\section*{The model}

We model a flux qubit coupled to an $LC$ resonator by two circulating-current states, $\sigma_z=\pm1$ (written $\uparrow,\downarrow$), and one undamped oscillator mode with $[a,a^\dagger]=1$. In units of the resonator quantum $\hbar\omega$, with the zero-point energy dropped,
\begin{equation}
H=a^\dagger a+g\,\sigma_z(a+a^\dagger)+\Delta\,\sigma_x+\epsilon\,\sigma_z .
\label{eq:H}
\end{equation}
Here $\sigma_x,\sigma_z$ are Pauli matrices, $g>0$ is the coupling, $2\Delta>0$ is the tunnel splitting, and $2\epsilon$ is the energy difference that the flux bias puts between the current states. This is the quantum Rabi model for $\epsilon=0$ and the asymmetric Rabi model otherwise. We do not assume that $g$ is small.

Every energy is written $E=x-g^2$. The mirror operation $P=\sigma_x(-1)^{a^\dagger a}$ turns $H(\epsilon)$ into $H(-\epsilon)$. At zero bias it commutes with $H$, and its eigenvalue $\pm1$ is the parity.

\section*{The smallest model: three basis states}

Shift the oscillator by defining $b=a+g$, and let $|n\rangle$ be the number states of $b^\dagger b$. Apart from the tunnelling term, which flips the qubit at fixed $n$, the operator $H+g^2$ equals $b^\dagger b+\epsilon$ on $\uparrow$ states and $b^\dagger b-2g(b+b^\dagger)+4g^2-\epsilon$ on $\downarrow$ states. For the trial state
$\Psi=u|{\uparrow},0\rangle+v|{\downarrow},0\rangle+w|{\uparrow},1\rangle$
this gives
\begin{equation}
\begin{split}
(H+g^2)\Psi={}&(\epsilon u+\Delta v)\,|{\uparrow},0\rangle+\bigl[\Delta u+(4g^2-\epsilon)v\bigr]\,|{\downarrow},0\rangle\\
&+(1+\epsilon)w\,|{\uparrow},1\rangle+(\Delta w-2gv)\,|{\downarrow},1\rangle .
\end{split}
\label{eq:three}
\end{equation}
An eigenstate needs the right side to equal $x\Psi$. The last term leads out of the three-state space, so it must vanish: $\Delta w=2gv$. Tunnelling out of $|{\uparrow},1\rangle$ then cancels excitation of the oscillator out of $|{\downarrow},0\rangle$.

If $w$ were zero, $v$ would vanish, and the second term would force $u=0$. Hence $w\neq0$, and the third term fixes $x=1+\epsilon$. The first term then gives $u=\Delta v$, and the second becomes a condition on the parameters. Up to normalisation,
\begin{equation}
\Psi=\Delta^2|{\uparrow},0\rangle+\Delta|{\downarrow},0\rangle+2g|{\uparrow},1\rangle,
\qquad E=1+\epsilon-g^2,
\label{eq:state}
\end{equation}
provided that
\begin{equation}
4g^2+\Delta^2=1+2\epsilon .
\label{eq:ellipse}
\end{equation}
On this ellipse in the $(g,\Delta)$ plane nothing leaves the three-state space, so $\Psi$ is an exact eigenstate of the full Hamiltonian.

\section*{The general solution: Braak's $G$-function}

To allow any number of basis states, use the Bargmann representation, $a^\dagger\to z$ and $a\to d/dz$. A state is a pair of entire functions (analytic in the whole complex plane), square-integrable with weight $e^{-|z|^2}$. The eigenvalue equation becomes
\begin{equation}
\begin{aligned}
(z+g)\psi_\uparrow'+(gz+\epsilon-E)\psi_\uparrow+\Delta\psi_\downarrow&=0,\\
(z-g)\psi_\downarrow'-(gz+\epsilon+E)\psi_\downarrow+\Delta\psi_\uparrow&=0 .
\end{aligned}
\label{eq:ode}
\end{equation}
Solved for the derivatives, this system has simple poles at $z=\pm g$ and bounded coefficients at large $|z|$. Its solutions therefore grow at most exponentially, and every entire solution is normalisable. So $E$ is an eigenvalue when one nonzero solution is analytic at both $z=-g$ and $z=g$.

Put $y=z+g$ and $\psi_{\uparrow,\downarrow}=e^{-gz}\phi_{\uparrow,\downarrow}(y)$. The function $y^ne^{-gz}$ is proportional to the shifted state $|n\rangle$, so a power series in $y$ extends the trial state above. The equations read
\begin{equation}
\begin{aligned}
y\phi_\uparrow'+(\epsilon-x)\phi_\uparrow+\Delta\phi_\downarrow&=0,\\
(y-2g)\phi_\downarrow'+(4g^2-2gy-x-\epsilon)\phi_\downarrow+\Delta\phi_\uparrow&=0 .
\end{aligned}
\label{eq:shifted}
\end{equation}
Call $x$ \emph{regular} if neither $x-\epsilon$ nor $x+\epsilon$ is a non-negative integer. For regular $x$, insert $\phi_\downarrow=\sum_nK_ny^n$. The first equation gives $\phi_\uparrow=\sum_n\Delta K_ny^n/(x-\epsilon-n)$, and the second gives
\begin{equation}
nK_n=f_{n-1}K_{n-1}-K_{n-2},\qquad
f_n=2g+\frac{1}{2g}\left[n-x-\epsilon+\frac{\Delta^2}{x-\epsilon-n}\right],
\label{eq:rec}
\end{equation}
with $K_0=1$ and $K_{-1}=0$. Up to a factor, this is the one solution analytic at $z=-g$. Its series converges for $|y|<2g$, the distance to the other singular point. At $z=0$, where $y=g$, it has the value $(\psi_\uparrow,\psi_\downarrow)=(S_\epsilon,R_\epsilon)$, with
\begin{equation}
R_\epsilon=\sum_{n=0}^\infty K_n(x,\epsilon)\,g^n,\qquad
S_\epsilon=\sum_{n=0}^\infty\frac{\Delta\,K_n(x,\epsilon)\,g^n}{x-\epsilon-n}.
\end{equation}

The mirror $P$ swaps the two components and sends $z$ to $-z$. Applied to the series for bias $-\epsilon$, it gives the solution analytic at $z=g$, with value $(R_{-\epsilon},S_{-\epsilon})$ at the origin. The two solutions join into an entire one when these vectors are proportional. The regular spectrum is therefore $E=x-g^2$ at the zeros of
\begin{equation}
\mathcal G_\epsilon(x)=R_\epsilon R_{-\epsilon}-S_\epsilon S_{-\epsilon}.
\label{eq:G}
\end{equation}
At zero bias this factorises as $\mathcal G_0=G_+G_-$, with Braak's functions
\begin{equation}
G_\pm(x)=\sum_{n=0}^\infty K_n(x,0)\left[1\mp\frac{\Delta}{x-n}\right]g^n .
\label{eq:Braak}
\end{equation}
A zero of $G_\pm$ means $\psi_\uparrow(0)=\pm\psi_\downarrow(0)$, so the state has parity $\pm1$.

\section*{Where the three-state model fits}

For the series with $K_0=1$ to remain a solution at the excluded value $x=n+\epsilon$, the first of Eqs.~\eqref{eq:shifted} demands, at order $y^n$,
\begin{equation}
K_n(n+\epsilon,\epsilon)=0,
\label{eq:Judd}
\end{equation}
and leaves the coefficient of $y^n$ in $\phi_\uparrow$ free. If Eq.~\eqref{eq:Judd} holds, choosing that coefficient as $2gK_{n-1}/\Delta$ makes $K_{n+1}$ and all later terms vanish. The result is a \emph{Juddian} state, built from $2n+1$ basis states.

Since $K_0=1$, the smallest case is $n=1$, for which
\begin{equation}
K_1(1+\epsilon,\epsilon)=\frac{4g^2+\Delta^2-1-2\epsilon}{2g}.
\end{equation}
Its zero is the ellipse \eqref{eq:ellipse}. The three-state model is thus the general series, terminated at its first opportunity.

\section*{Crossings at half-integer bias}

Suppose two independent eigenstates $\psi$ and $\chi$ share an energy. Their Wronskian $W=\psi_\uparrow\chi_\downarrow-\psi_\downarrow\chi_\uparrow$ is entire and not identically zero. Liouville's formula applied to Eqs.~\eqref{eq:ode} gives
\begin{equation}
\frac{W'}{W}=\frac{x-\epsilon}{z+g}+\frac{x+\epsilon}{z-g},
\qquad W\propto(z+g)^{x-\epsilon}(z-g)^{x+\epsilon}.
\end{equation}
Both exponents must be non-negative integers, so their difference $2\epsilon$ is an integer. Levels can therefore cross only at integer or half-integer $\epsilon$, and regular levels are nondegenerate.

At $\epsilon=0$, a Juddian state is $e^{-gz}$ times polynomials, while its mirror image is $e^{gz}$ times polynomials. The two are independent and have the same energy. Each root of $K_n(n,0)=0$ thus gives a degeneracy at $x=n$; for $n=1$ it lies on $4g^2+\Delta^2=1$.

At $\epsilon=1/2$, the three-state solution has $x=3/2$ and lies on $4g^2+\Delta^2=2$. The mirror image of an $n=2$ state for bias $-1/2$ has the same $x$. For that state, Eq.~\eqref{eq:rec} gives
\begin{equation}
K_2\!\left(\tfrac32,-\tfrac12\right)=\frac{(4g^2+\Delta^2-2)\,(4g^2+\Delta^2/2)}{8g^2},
\end{equation}
which vanishes on the same ellipse. There $K_1(\tfrac32,-\tfrac12)=g$, and the mirrored five-state solution is
\begin{equation}
\begin{aligned}
\psi_\uparrow&=e^{gz}\bigl[1+g(g-z)\bigr],\\
\psi_\downarrow&=e^{gz}\left[\frac{\Delta}{2}+\Delta g(g-z)+\frac{2g^2}{\Delta}(g-z)^2\right].
\end{aligned}
\end{equation}
It is independent of the state \eqref{eq:state}, so the level is doubly degenerate although $P$ no longer commutes with $H$.

\section*{Numbers}

Take a model circuit with an assumed resonator frequency $\omega/2\pi=6$~GHz and an assumed $\Delta=0.6$, which make the tunnel splitting 7.20~GHz. Equation~\eqref{eq:ellipse} puts the crossing with $x=1+\epsilon$ at $g=0.400$ (2.40~GHz) for $\epsilon=0$, and at $g=0.640$ (3.84~GHz) for $\epsilon=1/2$.

The table lists the lowest levels at these two points. Regular zeros are interpolated across a sign change, with 16 terms in each series. The last column comes from diagonalising Eq.~\eqref{eq:H} with 20 unshifted photon-number states per qubit state.

\begin{center}
\begin{tabular}{cclrr}
\hline
$\epsilon$ & Level & Source & $x$ & $x$ (matrix)\\
\hline
$0$ & 0 & zero of $G_-$ & $-0.51574$ & $-0.51574$\\
$0$ & 1 & zero of $G_+$ & $0.15952$ & $0.15952$\\
$0$ & 2 & closed form & $1$ & $1.00000$\\
$0$ & 3 & closed form & $1$ & $1.00000$\\
\hline
$1/2$ & 0 & zero of $\mathcal G_{1/2}$ & $-0.66603$ & $-0.66603$\\
$1/2$ & 1 & zero of $\mathcal G_{1/2}$ & $0.12333$ & $0.12333$\\
$1/2$ & 2 & zero of $\mathcal G_{1/2}$ & $0.68910$ & $0.68910$\\
$1/2$ & 3 & closed form & $3/2$ & $1.50000$\\
$1/2$ & 4 & closed form & $3/2$ & $1.50000$\\
\hline
\end{tabular}
\end{center}

The two columns agree to one part in $10^5$ or better. The degenerate pair lies 9.09~GHz above the ground state at zero bias, and 13.0~GHz above it at $\epsilon=1/2$. Both pairs sit at nonregular $x$, so a list of regular zeros alone would miss them.

At the intermediate bias $\epsilon=1/4$, the ellipse gives $g=0.534$, and the three-state solution is still an eigenstate, now at $x=5/4$. Because $2\epsilon$ is not an integer, it has no degenerate partner: diagonalisation puts its neighbours 2.60~GHz below and 2.69~GHz above it.

The plot below shows the coupling $g=\tfrac12\sqrt{1+2\epsilon-\Delta^2}$ at which the three-state solution is exact, as a function of $\Delta$ for $\epsilon=0$, $1/4$ and $1/2$. The ellipse grows smoothly with the bias, and the model circuit's line $\Delta=0.6$ meets the three curves at $g=0.400$, $0.534$ and $0.640$. The inner and outer curves mark level crossings along their whole length, while on the middle one the exact state has no degenerate partner.

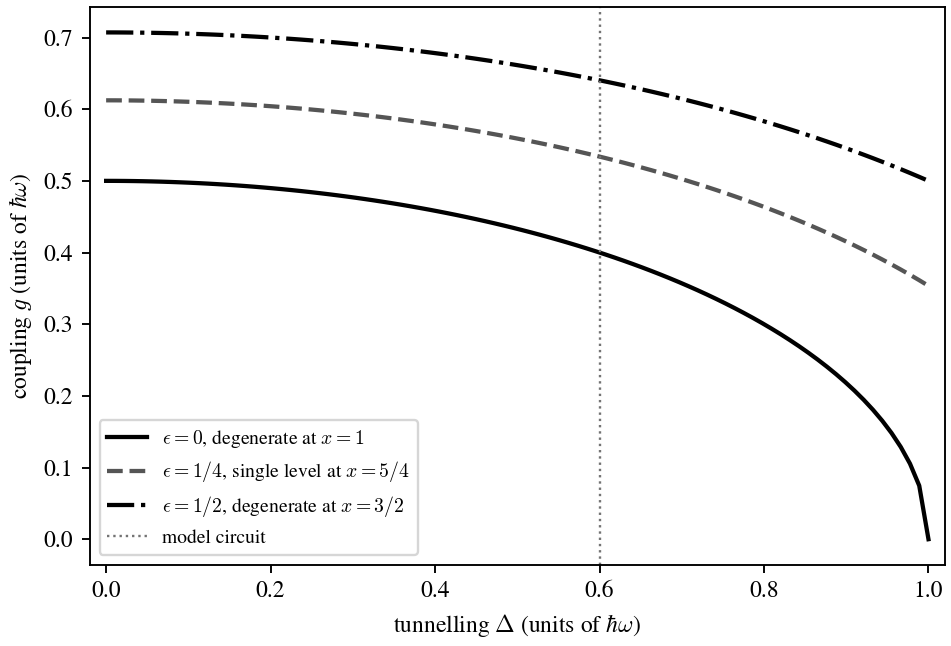

